# Selective adsorption resonances: kinematic condition and line shape

## Setting and conventions

A structureless atom of mass $m$ and energy $E$ meets a rigid periodic surface. The vacuum is at $z\to\infty$, where the potential vanishes.

- Potential: $V(\mathbf R,z)=\sum_{\mathbf G}V_{\mathbf G}(z)e^{i\mathbf G\cdot\mathbf R}$, real, so $V_{-\mathbf G}=V_{\mathbf G}^*$.
- Incident wave vector: parallel part $\mathbf K$, modulus $k=\sqrt{2mE}/\hbar$.
- Wave function: $\psi=\sum_{\mathbf G}\phi_{\mathbf G}(z)e^{i(\mathbf K+\mathbf G)\cdot\mathbf R}$.
- Normal energy of a beam: $E_{\mathbf G}=E-\hbar^2|\mathbf K+\mathbf G|^2/2m$. A beam is open if $E_{\mathbf G}>0$ and closed if $E_{\mathbf G}<0$.
- Bound levels of the laterally averaged potential $V_0$: energies $e_n<0$, normalised states $|n\rangle$.
- Continuum states are energy-normalised, $\langle E'|E''\rangle=\delta(E'-E'')$.
- $S_{f0}$ is the flux-normalised amplitude from the incident beam into open beam $f$. Its intensity is $|S_{f0}|^2$, and $f=0$ is the specular beam.

The Schrödinger equation becomes

$$\Big[-\frac{\hbar^2}{2m}\frac{d^2}{dz^2}+V_0-E_{\mathbf G}\Big]\phi_{\mathbf G}=-\sum_{\mathbf G'\neq\mathbf G}V_{\mathbf G-\mathbf G'}\,\phi_{\mathbf G'} .$$

## Result

**Kinematics.** A closed beam $\mathbf G$ is resonant with level $n$ when $E_{\mathbf G}=e_n$:

$$\frac{\hbar^2|\mathbf K+\mathbf G|^2}{2m}=E+|e_n| .$$

At fixed $E$ this is a circle in the $\mathbf K$ plane with centre $-\mathbf G$. Its part with $|\mathbf K|\le k$ is accessible.

**Width**, to leading order in the corrugation, with $|k_{\mathbf G'z}\rangle$ the continuum state of $V_0$ at normal energy $E_{\mathbf G'}$:

$$\Gamma=2\pi\sum_{\mathbf G'\ \text{open}}\big|\langle n|V_{\mathbf G-\mathbf G'}|k_{\mathbf G'z}\rangle\big|^2 .$$

**Line shape.** With $S^0$ the direct scattering matrix, $\gamma$ a column of decay amplitudes, $\gamma^\dagger\gamma=\Gamma$, and $E_r$ the resonance energy at fixed $\mathbf K$,

$$S=\Big[1-\frac{i\,\gamma\gamma^\dagger}{E-E_r+i\Gamma/2}\Big]S^0 .$$

## Route 1: Feshbach projection

Hold $\mathbf K$ fixed. Let $Q$ project on the single state $|n\rangle$ in closed beam $\mathbf G$, and $P$ on the open beams. Other closed-beam states are left out. The state in $Q$ has energy

$$E_n=e_n+\frac{\hbar^2|\mathbf K+\mathbf G|^2}{2m},\qquad E-E_n=E_{\mathbf G}-e_n .$$

Let $W$ be the coupling between $P$ and $Q$, built from the $V_{\mathbf G-\mathbf G'}$. Write $Q\psi=c|n\rangle$. Then

$$(E-\mathcal H_{PP})P\psi=cW|n\rangle,\qquad (E-E_n)c=\langle n|W|P\psi\rangle .$$

**Eliminate $P$.** Let $\chi_i^{+}$ and $\chi_f^{-}$ be the scattering states of $\mathcal H_{PP}$ with outgoing and incoming boundary conditions. The first equation gives

$$P\psi=\chi_i^++c\,(E-\mathcal H_{PP}+i0)^{-1}W|n\rangle .$$

Insertion into the second gives

$$c=\frac{\langle n|W|\chi_i^+\rangle}{E-E_n-\Sigma},\qquad \Sigma=\langle n|W(E-\mathcal H_{PP}+i0)^{-1}W|n\rangle\equiv\Delta-\frac{i\Gamma}{2}.$$

**Width.** Expand the resolvent in the eigenstates of $\mathcal H_{PP}$ and use $\mathrm{Im}\,(x+i0)^{-1}=-\pi\delta(x)$:

$$\Gamma=2\pi\sum_{f}|\langle\chi_f^-|W|n\rangle|^2 .$$

Bound states of $\mathcal H_{PP}$ away from $E$ enter $\Delta$ alone. To leading order in the corrugation, $\chi_f^-$ is the continuum state of $V_0$ in beam $f$, which gives the stated width. The shift $\Delta$ is of second order in $W$, so the centre $E_r=E_n+\Delta$ tends to $E_n$ for weak corrugation. This is the kinematic condition.

**Scattering matrix.** The two-potential formula gives

$$S_{fi}=S^0_{fi}-2\pi i\,\langle\chi_f^-|W|n\rangle\,c .$$

Set $\gamma_f=\sqrt{2\pi}\,\langle\chi_f^-|W|n\rangle$. Since $\chi_i^+=\sum_f\chi_f^-S^0_{fi}$,

$$\sqrt{2\pi}\,\langle n|W|\chi_i^+\rangle=(\gamma^\dagger S^0)_i ,$$

and the stated $S$ follows.

**Unitarity.** Let $d=E-E_r+i\Gamma/2$. The bracket times its adjoint is

$$1+\gamma\gamma^\dagger\Big[-\frac id+\frac i{d^*}+\frac{\Gamma}{|d|^2}\Big]=1,$$

because $-i/d+i/d^*=-\Gamma/|d|^2$. As $S^0$ is unitary, so is $S$.

## Route 2: multiple scattering inside the well

**Cut the surface in two.** Choose a plane $z_c$ beyond which $V_{\mathbf G\neq0}=0$. Let $V_0$ be constant in a thin slab around $z_c$, low enough for closed beam $\mathbf G$ to propagate there with normal wave number $q$.

Let $M$ connect the incoming waves (open beams from the vacuum, closed beam running down at $z_c$) to the outgoing ones (open beams to the vacuum, closed beam running up at $z_c$). All other closed beams are folded into $M$. Flux conservation makes $M$ unitary:

$$M=\begin{pmatrix}A&u\\ w&r\end{pmatrix},\qquad |r|^2=1-p,\qquad p=u^\dagger u .$$

Here $p$ is the probability of leaving the closed beam per wall collision.

**Sum the round trips.** The outer part of $V_0$ returns the closed beam with amplitude $e^{i\beta}$. For $p>0$ the series converges:

$$S=A+u\,e^{i\beta}\big[1+re^{i\beta}+(re^{i\beta})^2+\dots\big]w=A+\frac{e^{i\beta}\,u\,w}{1-re^{i\beta}} .$$

**Remove $w$.** From $MM^\dagger=1$ one has $AA^\dagger=1-uu^\dagger$ and $Aw^\dagger=-r^*u$. For invertible $A$ these give $w=-r\,u^\dagger A/(1-p)$. Write $r=\sqrt{1-p}\,e^{i\alpha}$ and $\Phi=\alpha+\beta$:

$$S=\Big[1-\frac{e^{i\Phi}\,uu^\dagger}{\sqrt{1-p}\,\big(1-\sqrt{1-p}\,e^{i\Phi}\big)}\Big]A .$$

**Kinematics.** The denominator is smallest in modulus where $\Phi$ is a multiple of $2\pi$. For vanishing corrugation this says that the wave regular at the wall joins the wave decaying into the vacuum. That is the bound-state condition of $V_0$ at normal energy $E_{\mathbf G}$, hence $E_{\mathbf G}=e_n$.

**Line shape.** Near resonance $\Phi=2\pi j+\tau(E-E_r)/\hbar$, with $j$ an integer and $\tau=\hbar\,d\Phi/dE$. For small $p$,

$$1-\sqrt{1-p}\,e^{i\Phi}\simeq-\frac{i\tau}{\hbar}\Big[E-E_r+\frac{i\hbar p}{2\tau}\Big].$$

Therefore

$$S\simeq\Big[1-\frac{i(\hbar/\tau)\,uu^\dagger}{E-E_r+i\Gamma/2}\Big]A,\qquad \Gamma=\frac{\hbar p}{\tau} .$$

This is the form of Route 1 with $\gamma=\sqrt{\hbar/\tau}\,u$ and $S^0=A$, which is unitary as $p\to0$.

**Width as a matrix element.** Let $x=z-z_c$. In the slab the bound wave is $C\cos(qx+\alpha/2)$ seen from the wall and, up to sign, $C\cos(qx-\beta/2)$ seen from outside. The logarithmic derivatives at $x=0$ are $L_<=-q\tan(\alpha/2)$ and $L_>=q\tan(\beta/2)$. Differentiating the Schrödinger equation with respect to energy gives

$$\int\phi^2dz=\frac{\hbar^2}{2m}\,\phi(z_c)^2\,\frac{d(L_>-L_<)}{dE}=\frac{\hbar^2q}{4m}\,C^2\,\frac{d\Phi}{dE} .$$

The terms with $dq/dE$ cancel because $\tan(\beta/2)=-\tan(\alpha/2)$ on resonance. Setting the integral to 1, each running part carries the flux

$$\frac{\hbar q}{m}\,\frac{C^2}{4}=\frac1\tau .$$

An energy-normalised wave $\varphi_E$ carries the flux $1/(2\pi\hbar)$ each way. For $z<z_c$ therefore $|n\rangle=\sqrt{2\pi\hbar/\tau}\;\varphi_E$ up to a phase. First-order distorted-wave scattering gives $|u_f|=2\pi|\langle\chi_f^-|V_{\mathbf G'-\mathbf G}|\varphi_E\rangle|$, where $\mathbf G'$ is the vector of beam $f$. Hence

$$\Gamma=\frac{\hbar}{\tau}\sum_f|u_f|^2=2\pi\sum_{\mathbf G'\ \text{open}}|\langle n|V_{\mathbf G-\mathbf G'}|k_{\mathbf G'z}\rangle|^2 .$$

## Reading the line shape

Let $\epsilon=2(E-E_r)/\Gamma$. For a beam with $S^0_{f0}\ne0$ define

$$b_f=\frac{\gamma_f\,(\gamma^\dagger S^0)_0}{\Gamma\,S^0_{f0}},\qquad q_f=2\,\mathrm{Im}\,b_f,\qquad \rho_f=1-2\,\mathrm{Re}\,b_f .$$

Then $S_{f0}=S^0_{f0}\,[1-2ib_f/(\epsilon+i)]$, and

$$|S_{f0}|^2=|S^0_{f0}|^2\,\frac{(\epsilon+q_f)^2+\rho_f^2}{1+\epsilon^2},$$

a Fano profile whose minimum is zero only if $\rho_f=0$.

- **One open beam.** $b_0=1$, so $q_0=0$, $\rho_0=-1$ and the specular intensity stays 1. The resonance appears in the phase. Route 2 gives this for any $p>0$: $S=\det M\,(r^*-e^{i\beta})/(1-re^{i\beta})$ has modulus 1.
- **Several open beams, diagonal $S^0$.** $b_0=|\gamma_0|^2/\Gamma$ is real and lies between 0 and 1. The specular beam has a Lorentzian dip with bottom $(1-2b_0)^2$, which is zero at $b_0=1/2$.
- **Scan of $\mathbf K$ at fixed $E$.** Across the circle, $E_{\mathbf G}$ changes at the rate $\hbar^2|\mathbf K+\mathbf G|/m$. With $\gamma$, $\Delta$ and $S^0$ constant over the line, the width in $|\mathbf K+\mathbf G|$ is $m\Gamma/(\hbar^2|\mathbf K+\mathbf G|)$.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Common premises | rigid periodic surface, no loss, isolated level | the same |
| Potential | short-ranged enough for scattering states | corrugation ends at $z_c$, $V_0$ flat in a slab there |
| Closed beams | one level kept, the rest left out | one beam explicit, the rest folded into $M$ |
| Resonance form | $\Gamma$, $\Delta$, $\gamma$, $S^0$ constant over the line | small $p$, $\Phi$ linear, $A$ and $u$ constant over the line |
| Matrix-element width | leading order in corrugation | leading order in corrugation |

## H and D on NaCl(001)

**Surface lattice.** The lattice constant is $a=$ 5.64 Å (300 K, compiled value listed by Wikipedia). The bulk-terminated (001) face has a square lattice of side $a/\sqrt2$, so the shortest reciprocal vectors have length $g=2\sqrt2\,\pi/a=$ 1.58 Å⁻¹. Beams are labelled $(j,l)$ for $\mathbf G=g(j,l)$.

**Model potential.** Both isotopes see the same Morse potential

$$V_0=U\big(e^{-2z/\ell}-2e^{-z/\ell}\big),$$

with assumed depth $U=$ 30 meV and assumed range $\ell=$ 1 Å. The four shortest $\mathbf G$ have $V_{\mathbf G}=\eta U e^{-2z/\ell}$ with assumed $\eta=$ 0.05; the other corrugation components are zero. Levels, angles and widths below belong to this model.

**Mass scaling.** The Morse levels are

$$e_n=-U\Big[1-\frac{n+1/2}{\lambda}\Big]^2,\qquad \lambda=\frac{\ell\sqrt{2mU}}{\hbar},\qquad n+\tfrac12<\lambda .$$

Levels of both isotopes lie on one curve as a function of $(n+1/2)/\sqrt m$. With masses 1.008 amu and 2.014 amu, $\lambda$ is 3.80 for H and 5.38 for D, giving 4 and 5 levels. At equal $n$ the D level is deeper, since $\lambda$ is larger.

**Resonance angles.** Take $E=$ 80 meV, $\mathbf K$ along $\mathbf G=(1,0)$ and polar angle $\theta$ from the normal. With $E_g=\hbar^2g^2/2m$ the circle condition becomes

$$\sin\theta_n=\sqrt{1+|e_n|/E}-\sqrt{E_g/E} .$$

| $n$ | $e_n$ of H (meV) | $\theta_n$ of H (deg) | $e_n$ of D (meV) | $\theta_n$ of D (deg) |
|---|---|---|---|---|
| 0 | −22.6 | 61.5 | −24.7 | 74.7 |
| 1 | −11.0 | 54.4 | −15.6 | 66.0 |
| 2 | −3.52 | 50.2 | −8.59 | 60.8 |
| 3 | −0.191 | 48.4 | −3.65 | 57.5 |
| 4 | none | none | −0.797 | 55.6 |

At equal $n$ the D angle is larger: $|e_n|$ is larger and $E_g$ smaller.

**Matrix element for $n=0$.** Let $y=2\lambda e^{-z/\ell}$ and $\mu=k_z\ell$, with $k_z$ the normal wave number of the open beam. The bound state is $y^{\lambda-1/2}e^{-y/2}/\sqrt{\ell\,\Gamma(2\lambda-1)}$, with $\Gamma(\cdot)$ the gamma function. The continuum state is proportional to $y^{-1/2}W_{\lambda,i\mu}(y)$, with $W_{\lambda,i\mu}$ the Whittaker function, and has the asymptotic amplitude $\sqrt{2m/(\pi\hbar^2k_z)}$. With

$$\int_0^\infty e^{-y/2}y^{\lambda}W_{\lambda,i\mu}(y)\,dy=|\Gamma(\lambda+\tfrac32+i\mu)|^2$$

one finds $|\langle0|e^{-2z/\ell}|k_z\rangle|^2=(m\ell^2/\hbar^2)\,F(\lambda,\mu)$, where

$$F=\frac{\sinh2\pi\mu}{\sinh^2\pi\mu+\cos^2\pi\lambda}\;\frac{|\Gamma(\lambda+\frac12+i\mu)|^2\,[(\lambda+\frac12)^2+\mu^2]^2}{16\lambda^4\,\Gamma(2\lambda-1)} .$$

Each open partner beam adds $2\pi(\eta U)^2(m\ell^2/\hbar^2)F$ to the width.

**One partner.** In the geometry of the table, beam $(1,0)$ couples directly to $(0,0)$, $(2,0)$ and $(1,\pm1)$. The last three have larger parallel energy than $(1,0)$ and are closed. The specular beam is the single open partner. For $n=0$ the widths are 0.0418 meV for H and 0.0279 meV for D. To leading order $b_0=1$, and the specular intensity shows no resonance.

**Two partners.** For H at the same $E$, turn the crystal so that $K_y=K_x+g$. Beams $(0,0)$ and $(1,-1)$ then have equal normal energy, and both couple to $(1,0)$ with equal strength. The $n=0$ circle requires

$$2K_y^2=\frac{2m(E+|e_0|)}{\hbar^2} .$$

This gives the polar angle 75.9° and the azimuth 55.7° from the $x$ axis. Both partners are open, with normal energy 4.72 meV. Beams $(2,0)$ and $(1,1)$ are closed. The width is $\Gamma=$ 0.223 meV and the lifetime $\hbar/\Gamma=$ 2.95 ps. To leading order $S^0$ is diagonal and $b_0=1/2$, so

$$|S_{00}|^2=\frac{\epsilon^2}{1+\epsilon^2} .$$

The specular beam vanishes at the centre of the line, and its intensity appears in beam $(1,-1)$.

How does the specular dip depend on the share $b_0$ of the decay that goes into the specular beam? The plot shows $|S_{00}|^2$ against $\epsilon$ for diagonal $S^0$, with $b_0$ held fixed along each curve. The dip deepens as $b_0$ rises to 1/2, where the intensity reaches zero at the centre of the line, but at $b_0=1$ there is no dip at all.

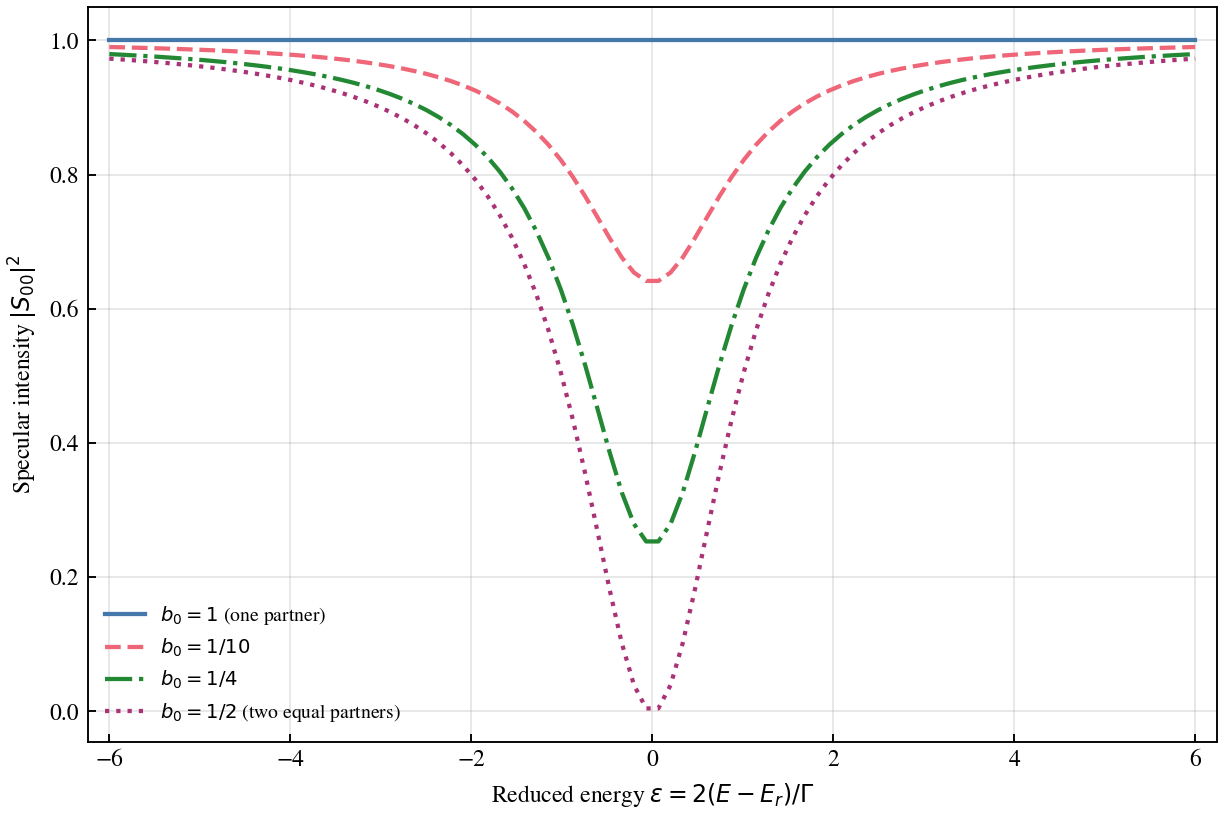

